# Flux-weighted injection from a Maxwellian contact

## 1. What "contact" means here

The contact fills $x<0$ and the simulated domain fills $x>0$. "Inward" means along $+x$, into the domain. There are four premises.

- **P1.** The carriers are independent classical particles in three dimensions with kinetic energy $E=\tfrac12mv^2$. The mass $m$ is the free mass in vacuum, or the constant effective mass of an isotropic parabolic band.
- **P2.** At the plane $x=0$, the inward-moving carriers are distributed as in a nondegenerate gas at rest with density $n$ and temperature $T$.
- **P3.** The plane itself neither reflects nor accelerates a carrier.
- **P4.** A carrier that returns to the plane from the domain is removed and leaves the contact unchanged.

With Boltzmann's constant $k$ and $\sigma=\sqrt{kT/m}$, the number of reservoir carriers per volume in the velocity element $d^3v$ is $f\,d^3v$, where

$$f(\mathbf v)=n\,g(v_x)\,g(v_y)\,g(v_z),\qquad g(u)=\frac{e^{-u^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}. \tag{1}$$

The density $n$ counts both signs of $v_x$, so the inward-moving half has density $n/2$. Averages over the carriers present in a volume of the reservoir are written $\langle\cdot\rangle_0$. Averages over the carriers that cross the plane are written $\langle\cdot\rangle_\Gamma$.

## 2. One family of integrals serves throughout

Define

$$I_j=\int_0^\infty u^j e^{-u^2/2\sigma^2}\,du .$$

The Gaussian integral gives $I_0=\sigma\sqrt{\pi/2}$, and the substitution $s=u^2/2\sigma^2$ gives $I_1=\sigma^2$. Since $u\,e^{-u^2/2\sigma^2}$ is the derivative of $-\sigma^2e^{-u^2/2\sigma^2}$, integration by parts gives $I_{j+2}=(j+1)\sigma^2I_j$. Hence

$$I_2=\sigma^3\sqrt{\pi/2},\qquad I_3=2\sigma^4,\qquad I_4=3\sigma^2I_2,\qquad I_5=8\sigma^6 .$$

In the reservoir, the speed $v$ has a probability density proportional to $v^2e^{-v^2/2\sigma^2}$, the factor $v^2$ coming from the spherical shell $4\pi v^2dv$. Therefore

$$\langle v\rangle_0=\frac{I_3}{I_2}=\sigma\sqrt{\frac8\pi},\qquad \langle E\rangle_0=\frac m2\,\frac{I_4}{I_2}=\frac32kT. \tag{2}$$

## 3. Where the factor $v_x$ comes from

Take an area $A$ of the plane and a short time $dt$. A carrier with velocity $\mathbf v$ and $v_x>0$ crosses that area during $dt$ if it starts inside the slanted cylinder with base $A$ and edge $-\mathbf v\,dt$. The height of this cylinder is $v_x\,dt$. The tangential components shear it without changing its volume $Av_x\,dt$.

The number of crossings per area and time from the element $d^3v$ is thus

$$d\Gamma=v_x\,f(\mathbf v)\,d^3v,\qquad v_x>0. \tag{3}$$

By P3, all these carriers enter the domain with unchanged velocity. The integrals over $v_y$ and $v_z$ each give unity, which leaves

$$\Gamma=\frac{n\,I_1}{\sqrt{2\pi}\,\sigma}=\frac{n\sigma}{\sqrt{2\pi}}=n\sqrt{\frac{kT}{2\pi m}}. \tag{4}$$

Comparison with (2) shows that $\Gamma=\tfrac14n\langle v\rangle_0$.

Equation (4) is a one-way flux. The net flux is $\Gamma$ minus the flux removed under P4, and the second term depends on what happens inside the domain. The injection rate itself needs no correction for returning carriers.

## 4. The injected carriers have their own distribution

The probability that a crossing carrier lies in $d^3v$ is its share $d\Gamma/\Gamma$ of all crossings. Dividing (3) by (4) gives the probability density

$$p(\mathbf v)=p_x(v_x)\,g(v_y)\,g(v_z),\qquad p_x(v_x)=\frac{v_x}{\sigma^2}\,e^{-v_x^2/2\sigma^2},\quad v_x>0. \tag{5}$$

The normalisation holds because $I_1=\sigma^2$. The density $n$ has cancelled: it sets how many carriers enter, while $T$ and $m$ set their velocities.

Since (5) is a product, the three components are independent. The weight $v_x$ leaves the tangential Gaussians unchanged. The normal distribution vanishes at $v_x=0$, peaks at $v_x=\sigma$, and has the mean

$$\langle v_x\rangle_\Gamma=\frac{I_2}{\sigma^2}=\sigma\sqrt{\frac\pi2}.$$

## 5. Why a single logarithm draws the normal velocity

The probability that the normal velocity exceeds a value $u\ge0$ is

$$\int_u^\infty p_x(v_x)\,dv_x=e^{-u^2/2\sigma^2}.$$

Let $r_1$ be uniform on $(0,1]$, with zero excluded so that its logarithm is finite. Set

$$v_x=\sqrt{-\frac{2kT}{m}\ln r_1}. \tag{6}$$

This function decreases with $r_1$, so the event $v_x>u$ is the event $r_1<e^{-u^2/2\sigma^2}$. For a uniform number, the probability of that event is $e^{-u^2/2\sigma^2}$, as required. Equation (6) gives the inward normal component, and the two tangential components have to be drawn separately.

For these, write $v_y=v_t\cos\varphi$ and $v_z=v_t\sin\varphi$. The area element is $v_t\,dv_t\,d\varphi$, so

$$g(v_y)\,g(v_z)\,dv_y\,dv_z=\frac{v_t}{\sigma^2}\,e^{-v_t^2/2\sigma^2}dv_t\;\frac{d\varphi}{2\pi}.$$

The magnitude $v_t$ therefore has the same distribution as $v_x$, and $\varphi$ is uniform. With two further independent uniform numbers,

$$v_t=\sqrt{-\frac{2kT}{m}\ln r_2},\qquad v_y=v_t\cos 2\pi r_3,\qquad v_z=v_t\sin 2\pi r_3. \tag{7}$$

The same square root appears in (6) and (7) for different reasons. Its factor of velocity is the flux weight in the first case and the polar area element in the second.

## 6. The mean energy is $2kT$

The normal part $E_x=\tfrac12mv_x^2$ of the kinetic energy has the mean

$$\langle E_x\rangle_\Gamma=\frac m2\,\frac{I_3}{\sigma^2}=m\sigma^2=kT.$$

Each tangential component is Gaussian with variance $\sigma^2$ and contributes $kT/2$. The total is

$$\langle E\rangle_\Gamma=kT+\tfrac12kT+\tfrac12kT=2kT. \tag{8}$$

The excess of $kT/2$ over (2) lies entirely in the normal motion. The kinetic energy injected per area and time is $2kT\,\Gamma$.

The sampling rules lead to the same value. Equations (6) and (7) give

$$E=-kT\ln(r_1r_2), \tag{9}$$

and $\int_0^1(-\ln r)\,dr=1$ for each of the two random numbers.

## 7. The same distribution in energy and angle

Let $\theta$ be the angle to the inward normal, so that $v_x=v\cos\theta$ and $d^3v=v^2dv\,d\Omega$. Equation (5) becomes

$$p\,d^3v=\left[\frac{v^3}{2\sigma^4}\,e^{-v^2/2\sigma^2}dv\right]\left[\frac{\cos\theta}{\pi}\,d\Omega\right].$$

Each bracket integrates to unity, the second over the inward hemisphere. Speed and direction are thus independent, and the direction follows a cosine law.

Substituting $v^2=2E/m$ and $v\,dv=dE/m$ in the first bracket gives

$$p_E(E)=\frac{E}{(kT)^2}\,e^{-E/kT}. \tag{10}$$

Its mean is $2kT$ and its second moment is $6(kT)^2$, so its variance is $2(kT)^2$. The average energy of $M$ independently injected particles consequently scatters about $2kT$ with standard deviation $kT\sqrt{2/M}$.

## 8. Why injecting $2kT$ does not heat the domain

Suppose that the domain is free of fields and collisions and has reached a steady state. A carrier spends the time $dx/v_x$ in a layer of thickness $dx$. The population of the layer is the entry rate times this residence time, so the distribution per volume is

$$\frac{\Gamma\,p(\mathbf v)}{v_x}=n\,g(v_x)\,g(v_y)\,g(v_z),\qquad v_x>0. \tag{11}$$

The residence time cancels the flux weight. The carriers present at one instant form the inward half of (1), with density $n/2$. Since $E$ is even in $v_x$, their mean energy is $\tfrac32kT$.

A specular wall at the far end of the domain reverses each $v_x$ and supplies the missing half. The domain then holds the full Maxwellian at $n$ and $T$. The carriers leaving under P4 have flux $\Gamma$ and mean energy $2kT$, so the net flows of particles and energy both vanish.

## 9. What happens if the weight is omitted

Keep the rate (4), but draw $v_x$ from the half-Gaussian $2g(v_x)$, which describes the inward-moving carriers in a volume. The injected particles then have mean normal velocity $I_1/I_0=\sigma\sqrt{2/\pi}$ and mean energy $\tfrac32kT$. The injected energy flux is three quarters of the correct one.

**The density fails to settle.** Start the injection at $t=0$ into an empty half-space without fields or collisions. At position $x>0$ and time $t$, the particles present are those with $v_x>x/t$. The residence-time argument gives, for flux-weighted sampling,

$$n_\Gamma(x,t)=\Gamma\int_{x/t}^\infty\frac{p_x(u)}{u}\,du=\frac n2\operatorname{erfc}\frac{x}{\sqrt2\,\sigma t},$$

which tends to $n/2$ as $t\to\infty$. For the half-Gaussian, the substitution $s=u^2/2\sigma^2$ gives

$$n_{\rm hG}(x,t)=\Gamma\int_{x/t}^\infty\frac{2g(u)}{u}\,du=\frac{n}{2\pi}\int_{x^2/2\sigma^2t^2}^\infty\frac{e^{-s}}{s}\,ds .$$

The integrand behaves as $1/s$ at small $s$, so this density grows logarithmically with time, without bound. Multiplying the injection rate by a constant cannot remove the divergence.

The flux-weighted density levels off at $n/2$, while the half-Gaussian density overshoots this value and, at late times, gains about 0.73 $n$ with every tenfold increase in $t$. Both are plotted in units of $n$ for the same injection rate (4). They depend on position and time only through $\sigma t/x$, so the same two curves hold at every depth in the domain.

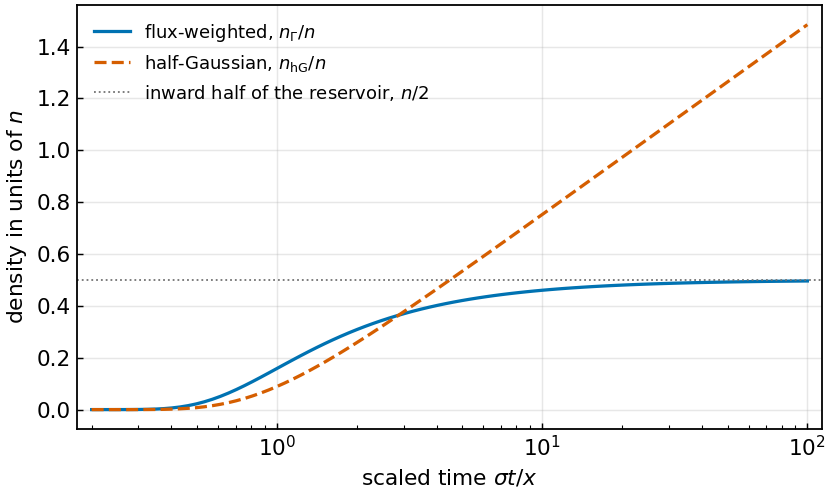

**The current over a barrier changes.** Let the potential energy depend on $x$ alone and rise by $U>0$ from the plane to its maximum, with no collisions on the way. A particle passes if $E_x>U$, that is, if $v_x>\sqrt{2U/m}$. Integrating the two distributions above this threshold gives the passing fractions

$$P_\Gamma=e^{-U/kT},\qquad P_{\rm hG}=\operatorname{erfc}\sqrt{U/kT}. \tag{12}$$

The flux $\Gamma P_\Gamma$ equals (4) evaluated with the density $n\,e^{-U/kT}$. Flux-weighted injection thus reproduces the one-way flux of an equilibrium gas at the barrier top.

## 10. From a rate to particles per time step

Let one simulated particle represent $w$ carriers. The mean number to be injected through the area $A$ in a step $\Delta t$ is

$$\bar N=\frac{\Gamma A\,\Delta t}{w}. \tag{13}$$

Write $\bar N=N_0+\delta$, with $N_0$ an integer and $0\le\delta<1$. Inject $N_0+1$ particles with probability $\delta$, and $N_0$ otherwise. The mean is then $(N_0+1)\delta+N_0(1-\delta)=\bar N$, whereas rounding down at every step would lose the fraction $\delta/\bar N$ of the flux.

A steady flux makes the entry time uniform within the step and independent of the velocity. Each new particle therefore starts at $x=0$ and is advanced for the remaining time $r_4\Delta t$, with $r_4$ a further uniform number.

## 11. How a metal cathode supplies a nondegenerate reservoir

For thermionic emission, the reservoir is the electron vapour that would be in equilibrium with the metal just outside its surface. We add three premises.

- The vapour is an ideal gas in a uniform potential, without space charge or applied field. An electron at rest in it lies above the chemical potential by the work function $\Phi$.
- The surface absorbs every electron arriving from the vacuum. In equilibrium, the half of the vapour that moves away from the metal then consists of emitted electrons.
- The emission stays the same when the vapour is drawn off.

With two spin states and Planck's constant $h$, there are $2(m/h)^3d^3v$ states per volume in $d^3v$. Their Fermi occupation is

$$\frac1{e^y+1}=\frac{e^{-y}}{1+e^{-y}},\qquad y=\frac{\Phi+E}{kT}.$$

Since $E\ge0$, this differs from $e^{-y}$ by a fraction smaller than $e^{-\Phi/kT}$. For $\Phi\gg kT$ the vapour therefore satisfies P2 within that bound, whatever the degeneracy inside the metal.

Integrating $2(m/h)^3e^{-y}$ over all velocities, with $\int e^{-E/kT}d^3v=(2\pi\sigma^2)^{3/2}$, gives the equivalent vapour density

$$n=2\left(\frac{2\pi mkT}{h^2}\right)^{3/2}e^{-\Phi/kT}. \tag{14}$$

Insert this in (4) and multiply by the elementary charge $q$. The magnitude of the emitted current density is

$$J=q\Gamma=\frac{4\pi qmk^2}{h^3}\,T^2e^{-\Phi/kT}, \tag{15}$$

which is the Richardson–Dushman law for a nonreflecting surface.

## 12. Numerical illustration: a hot tungsten cathode

Take a planar cathode at 2500 K and the free-electron mass. The compiled work function of polycrystalline tungsten is 4.55 eV (listed by Tran, 2019; temperature not stated). We assume that this value holds uniformly over the surface at the cathode temperature. The results belong to this model, with the premises of note 11.

The thermal energy $kT$ is 0.215 eV. The bound $e^{-\Phi/kT}$ on the relative error of the Maxwellian occupation is 6.7 × 10⁻¹⁰.

| Quantity | Equation | Value |
|---|---|---|
| Equivalent vapour density $n$ | (14) | 4.06 × 10¹⁷ m⁻³ |
| Velocity scale $\sigma$ | (1) | 195 km/s |
| Injected flux $\Gamma$ | (4) | 3.15 × 10²² m⁻² s⁻¹ |
| Current density $J$ | (15) | 0.505 A/cm² |
| Kinetic energy flux $2kT\,\Gamma$ | (4), (8) | 0.218 W/cm² |

For an area of 1.0 × 10⁻¹⁰ m², a step of 1 ps and $w=1$, equation (13) gives a mean of 3.15 electrons per step.

Suppose that one electron receives the numbers 0.3, 0.6 and 0.2 for $r_1$, $r_2$ and $r_3$. By (6) and (7), it enters with a normal velocity of 302 km/s and tangential components of 60.8 km/s and 187 km/s. By (9), its kinetic energy is 0.369 eV.

Finally, let the electrons meet a retarding barrier $U$ of 1 eV. At the same injection rate, the two sampling rules give:

| Quantity | Flux-weighted | Half-Gaussian |
|---|---|---|
| Mean normal velocity at entry (km/s) | 244 | 155 |
| Mean kinetic energy at entry (eV) | 0.431 | 0.323 |
| Fraction passing the barrier, from (12) | 0.00964 | 0.00231 |

The emitted electrons carry $2kT$, or 0.431 eV, on average. Omitting the flux weight lowers this mean by 0.108 eV and makes the current over the barrier too small by a factor of 4.17.